# Choosing a copper line width for 77 K

You are designing interconnects for electronics cooled by liquid nitrogen. The curves come from a kinetic calculation for copper wires twice as high as wide, whose walls scatter electrons diffusely. Here $w$ is the width of the copper core, $\rho$ its resistivity and $\lambda$ the bulk mean free path. Grain boundaries are left out, so treat the widths below as starting values.

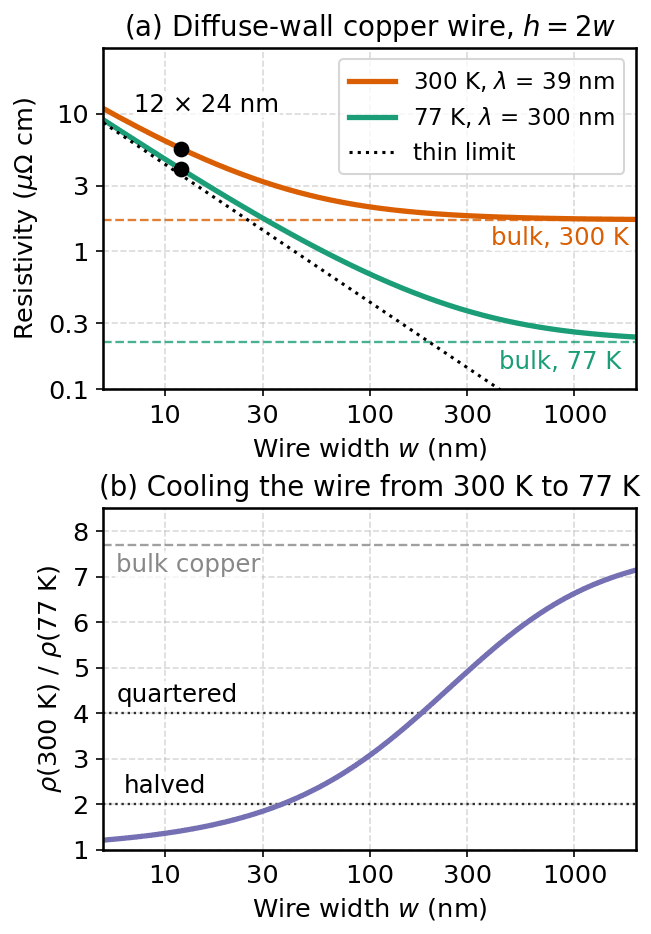

**1. Cooling must at least halve the line's resistance. Which widths qualify, and what would quartering cost?**

In panel (b), every width to the right of the crossing with "halved" qualifies. Follow the curve on to "quartered": the minimum width grows nearly fivefold. Cooling lengthens $\lambda$, but a narrow wire gains little from this because its walls still interrupt the paths.

**2. A 30 nm wide line just meets your resistance budget at 300 K. How narrow can its 77 K replacement be?**

Resistance per length is $\rho/(2w^2)$, so equal resistance requires $\rho\propto w^2$. In panel (a), start on the orange curve at 30 nm, where $\rho\approx3.2$ µΩ cm, and move down and left along a line that falls two decades in $\rho$ per decade in $w$. It meets the teal curve near $w=24$ nm. Check: $3.2\times(24/30)^2\approx2.0$ µΩ cm, close to the curve there. Cooling therefore saves about a third of the cross-section.

**3. Your line is 12 × 24 nm, already at 77 K. Should you pay for purer copper and deeper cooling, or for width?**

Compare the lower black dot with the dotted line beneath it. On that line $\lambda$ has cancelled: walls destroy the drift before bulk collisions can. Even an infinite $\lambda$ would only lower $\rho$ from 3.95 to 3.58 µΩ cm, a gain of 9%.

Now use the slope. Near the dot, $\rho$ falls almost as $1/w$, so resistance falls almost as $1/w^3$ at fixed shape. The same 9% needs a width factor of $(3.95/3.58)^{1/3}\approx1.03$, or about 0.4 nm. Choose width.